# Dimer pressure from a fixed arsenic charge

A sealed ampoule holds an InGaAs wafer and a weighed charge of elemental arsenic. At the annealing temperature the charge forms a vapour of the molecules As₂ and As₄. This appendix derives the two partial pressures from the amount of arsenic, the free volume and the temperature. The result is

$$P_2=\frac K4\left[\sqrt{1+\frac{4S}{K}}-1\right],\qquad P_4=\frac{P_2^2}{K},\qquad S=\frac{NRT}{V}.$$

Here $N$ counts moles of arsenic atoms, whichever molecule they belong to, and $K=P_2^2/P_4$ is the equilibrium constant of the reaction As₄ ⇌ 2 As₂, written as a pressure.

## 1. Premises and conventions

The derivation uses six premises.

1. The ampoule is closed, and its free volume $V$ (internal volume minus the volume of the wafer) is constant.
2. The temperature $T$ is uniform.
3. The vapour is an ideal gas mixture of As₂ and As₄. Other arsenic species and other gases are absent.
4. The whole charge is in the vapour, and no condensed arsenic is left.
5. The wafer neither gives a net amount of arsenic to the vapour nor takes one from it.
6. The two molecules are in chemical equilibrium with each other.

The amounts of As₂ and As₄ in moles of molecules are $n_2$ and $n_4$, and their partial pressures are $P_2$ and $P_4$. The gas constant is $R$, and the standard pressure is $p^\circ$. For a charge of mass $m$ and an atomic molar mass $M$, the amount of atoms is $N=m/M$.

## 2. The equilibrium condition

**Counting atoms.** Each dimer holds two atoms and each tetramer four. Premises 3 to 5 therefore give

$$2n_2+4n_4=N. \tag{1}$$

Let $y$ be the fraction of the arsenic atoms that are bound in dimers. Then $2n_2=yN$ and $4n_4=(1-y)N$, so that

$$n_2=\frac{yN}{2},\qquad n_4=\frac{(1-y)N}{4},\qquad 0\le y\le 1. \tag{2}$$

With $N$ fixed, $y$ is the one free variable of the composition.

**Free energy.** At fixed $T$ and $V$, equilibrium is the minimum of the Helmholtz energy $F$. In an ideal gas mixture the chemical potentials are

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{P_i}{p^\circ},\qquad P_i=\frac{n_iRT}{V},\qquad i=2,4. \tag{3}$$

The Gibbs energy of the mixture is $n_2\mu_2+n_4\mu_4$, and the product of total pressure and volume is $(n_2+n_4)RT$. Subtracting the second from the first gives

$$F=n_2(\mu_2-RT)+n_4(\mu_4-RT). \tag{4}$$

Differentiate (4) with respect to $n_2$ at fixed $T$, $V$ and $n_4$. The explicit factor contributes $\mu_2-RT$. The logarithm inside $\mu_2$ contributes $n_2\cdot RT/n_2=RT$. The sum is $\mu_2$, and the same steps for the tetramer give $\mu_4$. Hence

$$dF=\mu_2\,dn_2+\mu_4\,dn_4. \tag{5}$$

By (2), a change $dy$ brings $dn_2=N\,dy/2$ and $dn_4=-N\,dy/4$. Equation (5) becomes

$$\frac{dF}{dy}=\frac N4\left(2\mu_2-\mu_4\right). \tag{6}$$

**A single minimum.** From (2) and (3), $d\mu_2/dy=RT/y$ and $d\mu_4/dy=-RT/(1-y)$. Differentiating (6) once more gives

$$\frac{d^2F}{dy^2}=NRT\left[\frac1{2y}+\frac1{4(1-y)}\right]>0\qquad(0<y<1). \tag{7}$$

The slope $dF/dy$ thus rises steadily with $y$. It tends to $-\infty$ for $y\to0$, where $\mu_2\to-\infty$, and to $+\infty$ for $y\to1$, where $\mu_4\to-\infty$. It therefore vanishes at one interior point, and this point is the minimum of $F$. The equilibrium condition is

$$2\mu_2=\mu_4. \tag{8}$$

**Mass action.** Insert (3) into (8) and collect the logarithms:

$$RT\left[2\ln\frac{P_2}{p^\circ}-\ln\frac{P_4}{p^\circ}\right]=-\left(2\mu_2^\circ-\mu_4^\circ\right).$$

The bracket equals $\ln[P_2^2/(P_4p^\circ)]$. With $\Delta G^\circ=2\mu_2^\circ-\mu_4^\circ$, the standard Gibbs energy of As₄ → 2 As₂ per mole of tetramer, exponentiation gives

$$\frac{P_2^2}{P_4}=K,\qquad K=p^\circ\exp\left(-\frac{\Delta G^\circ}{RT}\right). \tag{9}$$

$K$ has the dimension of a pressure. It depends on temperature and not on $N$ or $V$. A tabulated dimensionless constant $K/p^\circ$ for the same reaction has to be multiplied by its standard pressure before it enters (9).

## 3. The atom balance as a pressure equation

Multiply (1) by $RT/V$. By the ideal gas law in (3), $n_2RT/V=P_2$ and $n_4RT/V=P_4$, so

$$2P_2+4P_4=S,\qquad S=\frac{NRT}{V}. \tag{10}$$

$S$ is the pressure that the same arsenic would exert as a gas of separate atoms. It is not the total pressure of the ampoule, which is $P_2+P_4$. The weights 2 and 4 in (10) are the numbers of atoms per molecule.

Equations (9) and (10) are two equations for the two unknowns $P_2$ and $P_4$.

## 4. Solution

Equation (9) gives $P_4=P_2^2/K$. Substitution into (10) yields

$$\frac4KP_2^2+2P_2-S=0. \tag{11}$$

Multiplication by $K/4$ brings the quadratic to the form

$$P_2^2+\frac K2P_2-\frac{KS}4=0.$$

Completing the square gives

$$\left(P_2+\frac K4\right)^2=\frac{K^2}{16}+\frac{KS}{4}=\frac{K^2}{16}\left(1+\frac{4S}{K}\right).$$

Define the number

$$r=\sqrt{1+\frac{4S}{K}}. \tag{12}$$

The two roots are $P_2=(K/4)(-1\pm r)$. Since $S$ and $K$ are positive, $r>1$. The lower sign makes $P_2$ negative and is excluded, because a partial pressure cannot be negative. The upper sign gives

$$\boxed{P_2=\frac K4\,(r-1)=\frac K4\left[\sqrt{1+\frac{4S}{K}}-1\right]} \tag{13}$$

and, through (9),

$$\boxed{P_4=\frac{P_2^2}{K}=\frac K{16}\,(r-1)^2.} \tag{14}$$

**Check by substitution.** With (13) and (14),

$$2P_2+4P_4=\frac K2(r-1)+\frac K4(r-1)^2=\frac K4(r-1)(r+1)=\frac K4(r^2-1).$$

By (12), $r^2-1=4S/K$, so the right-hand side is $S$, as (10) demands.

**Check at a simple point.** For $S/K=6$, equation (12) gives $r=5$. Then (13) gives $P_2=K$ and (14) gives $P_4=K$. The left-hand side of (10) is $(2+4)\,K=S$, and the quotient $P_2^2/P_4$ is $K$.

**A second form.** Multiply and divide (13) by $r+1$ and use $r^2-1=4S/K$:

$$P_2=\frac{S}{1+r}. \tag{15}$$

This form avoids the difference $r-1$, which loses digits in a calculation with rounded numbers when $S/K$ is small.

## 5. Distribution of the atoms and total pressure

The fraction of atoms in dimers is $y=2n_2/N=2P_2/S$. With (15),

$$y=\frac{2}{1+r}. \tag{16}$$

Since $r$ grows with $S/K$, a larger charge at fixed $T$ and $V$ lowers the fraction $y$. The dimer pressure itself rises, because (13) grows with $r$ at fixed $K$.

The inverse relation follows from (9). Equation (2) gives $P_2=yS/2$ and $P_4=(1-y)S/4$. Insertion into $P_2^2=KP_4$ yields $y^2S=K(1-y)$, or

$$\frac SK=\frac{1-y}{y^2}. \tag{17}$$

Half of the atoms are in dimers, $y=1/2$, when $S/K=2$.

For the total pressure $P=P_2+P_4$, solve (10) for $P_4=(S-2P_2)/4$ and add $P_2$:

$$P=\frac S4+\frac{P_2}2. \tag{18}$$

Because $0<2P_2<S$, the total pressure lies between $S/4$, the value for tetramers alone, and $S/2$, the value for dimers alone.

## 6. Bounds and limits

Both terms on the left of (10) are positive, so each is smaller than $S$. The first gives $P_2<S/2$. The second, $4P_2^2/K<S$, gives $P_2<\tfrac12\sqrt{KS}$. Together,

$$P_2<\min\left(\frac S2,\ \frac{\sqrt{KS}}2\right). \tag{19}$$

Each bound is approached in one limit.

*Small charge, $S/K\to0$.* The expansion $\sqrt{1+4x}=1+2x-2x^2+\dots$ with $x=S/K$ turns (13) into

$$P_2=\frac S2\left(1-\frac SK+\dots\right),\qquad P_4\to\frac14\,\frac{S^2}{K}. \tag{20}$$

The arsenic is then in dimers to leading order, and $P_2$ is proportional to the charge.

*Large charge, $S/K\to\infty$.* Here $r$ approaches $2\sqrt{S/K}$, and (13) and (14) give

$$P_2\to\frac{\sqrt{KS}}2,\qquad P_4\to\frac S4. \tag{21}$$

The arsenic is then in tetramers to leading order, and $P_2$ grows as the square root of the charge.

The full dimer pressure (13) is compared with the two bounds in (19), all divided by $K$ and plotted against $S/K$, so that no other parameter enters. The full curve follows $S/2$ at small charge and $\sqrt{KS}/2$ at large charge. It lies furthest below the lower of the two bounds where they cross, at $S/K=1$, and there it reaches 0.618 of their common value.

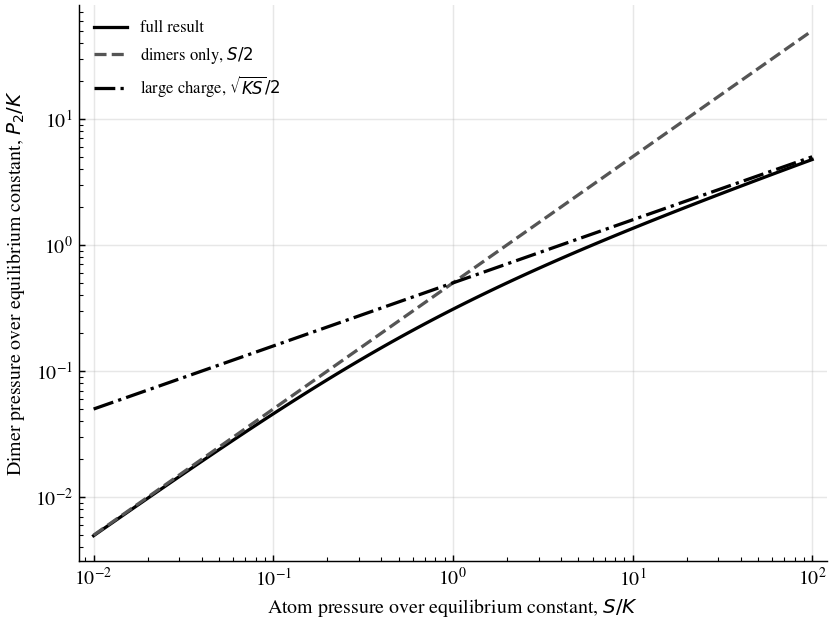

## 7. Response to charge and temperature

**Charge.** At fixed $T$ and $V$, $S$ is proportional to $N$ and $K$ is constant. Equation (12) gives $dr/dS=2/(Kr)$, so (13) gives $dP_2/dS=1/(2r)$. Multiplication by $S/P_2=1+r$ from (15) yields

$$\left(\frac{\partial\ln P_2}{\partial\ln N}\right)_{T,V}=\frac12\left(1+\frac1r\right). \tag{22}$$

This exponent lies between $1/2$ and 1. A small relative error in the weighed mass therefore enters $P_2$ with a weight between one half and one.

**Equilibrium constant.** If $S$ and $K$ are both multiplied by the same factor, $r$ is unchanged and (13) multiplies $P_2$ by that factor. By Euler's theorem for homogeneous functions, the logarithmic derivatives with respect to $S$ and $K$ add up to 1. Hence

$$\left(\frac{\partial\ln P_2}{\partial\ln K}\right)_{S}=\frac12\left(1-\frac1r\right). \tag{23}$$

**Temperature.** At fixed $N$ and $V$, $S$ is proportional to $T$, so $d\ln S/d\ln T=1$. The Gibbs–Helmholtz relation applied to (9) gives $d\ln K/d\ln T=\Delta H^\circ/(RT)$, where $\Delta H^\circ$ is the standard enthalpy of As₄ → 2 As₂ per mole of tetramer. The chain rule with (22) and (23) yields

$$\left(\frac{\partial\ln P_2}{\partial\ln T}\right)_{N,V}=\frac12\left(1+\frac1r\right)+\frac12\left(1-\frac1r\right)\frac{\Delta H^\circ}{RT}. \tag{24}$$

Since $\ln P_4=2\ln P_2-\ln K$, twice (24) minus $\Delta H^\circ/(RT)$ gives

$$\left(\frac{\partial\ln P_4}{\partial\ln T}\right)_{N,V}=1+\frac1r-\frac1r\,\frac{\Delta H^\circ}{RT}. \tag{25}$$

The tetramer pressure rises on heating if $\Delta H^\circ/(RT)<r+1$ and falls if the inequality is reversed. Equations (24) and (25) require that the premises hold throughout the temperature change.

## 8. The charge for a chosen dimer pressure

If $P_2$ is prescribed, (10) with $P_4=P_2^2/K$ gives the required charge without a square root:

$$N=\frac{V}{RT}\left(2P_2+\frac{4P_2^2}{K}\right),\qquad m=NM. \tag{26}$$

Let $N'$ be the charge that doubles $P_2$ at the same $T$ and $V$. The tetramer pressure then becomes $4P_4$, and the balance gives

$$\frac{N'}{N}=\frac{4P_2+16P_4}{2P_2+4P_4}=\frac{4S-4P_2}{S}=4-2y. \tag{27}$$

The second step uses $16P_4=4S-8P_2$. Doubling the dimer pressure thus takes between two and four times the charge.

The chemical potential of arsenic in the vapour, per mole of atoms, is $\mu_{\rm As}=\mu_2/2$, which by (8) equals $\mu_4/4$. For two dimer pressures $P_2$ and $P_2'$ at the same temperature, (3) gives

$$\mu_{\rm As}'-\mu_{\rm As}=\frac{RT}2\ln\frac{P_2'}{P_2}. \tag{28}$$

## 9. The condition for complete evaporation

Premise 4 can be tested once a saturation pressure is given. Let condensed arsenic have the chemical potential $\mu_c(T)$ per mole of atoms, with its pressure dependence left out of the model. Define the saturation pressure $P_4^{\rm s}$ as the tetramer pressure at which $\mu_4=4\mu_c$. The vapour is stable against condensation if $\mu_4\le4\mu_c$, which by (3) means

$$P_4\le P_4^{\rm s}. \tag{29}$$

The corresponding dimer pressure at saturation is $\sqrt{KP_4^{\rm s}}$ by (9). Equation (10) then turns (29) into a limit on the charge:

$$N\le\frac V{RT}\left(2\sqrt{KP_4^{\rm s}}+4P_4^{\rm s}\right). \tag{30}$$

Beyond this limit condensed arsenic remains. It fixes $P_4$ at $P_4^{\rm s}$ and $P_2$ at $\sqrt{KP_4^{\rm s}}$, and additional arsenic no longer changes either pressure.

## 10. Illustration: an arsenic charge for annealing InGaAs

An ampoule with a free volume of 20 cm³ holds an InGaAs wafer and 5 mg of arsenic. The annealing temperature is 923 K, and the atomic mass of arsenic is 74.92 amu. The model uses three assumed parameters at this temperature: an equilibrium constant $K$ of 1 Pa, a saturation pressure $P_4^{\rm s}$ of 100 kPa, and a reaction enthalpy $\Delta H^\circ$ of 230 kJ/mol. The pressures below are therefore results of the model.

**Amount and atom pressure.** The charge contains $N=m/M$ = 6.67 × 10⁻⁵ mol of atoms. Equation (10) gives $S$ = 25.6 kPa.

**Partial pressures.** The ratio $S/K$ is 2.56 × 10⁴, and (12) gives $r$ = 320. Equations (13), (14) and (18) then give:

| Quantity | Value |
|---|---|
| Dimer pressure $P_2$ | 79.8 Pa |
| Tetramer pressure $P_4$ | 6.36 kPa |
| Total pressure $P$ | 6.44 kPa |
| Share of atoms in dimers $y$ | 0.623 % |

The tetramer pressure is below the assumed saturation pressure, so condition (29) is met and the model charge evaporates completely.

**Response.** By (22), $P_2$ varies locally as the power 0.502 of the charge. By (24), the relative slope of $P_2$ with temperature is 1.67 % per kelvin.

**Doubling the dimer pressure.** Equation (27) gives a charge ratio of 3.99, which corresponds to 19.9 mg of arsenic. The tetramer pressure becomes 25.4 kPa, still below the assumed saturation pressure. According to (28), the chemical potential of arsenic in the vapour rises by 2.66 kJ/mol.

For the original charge, the dimer pressure at the annealing temperature is $P_2$ = **79.8 Pa**.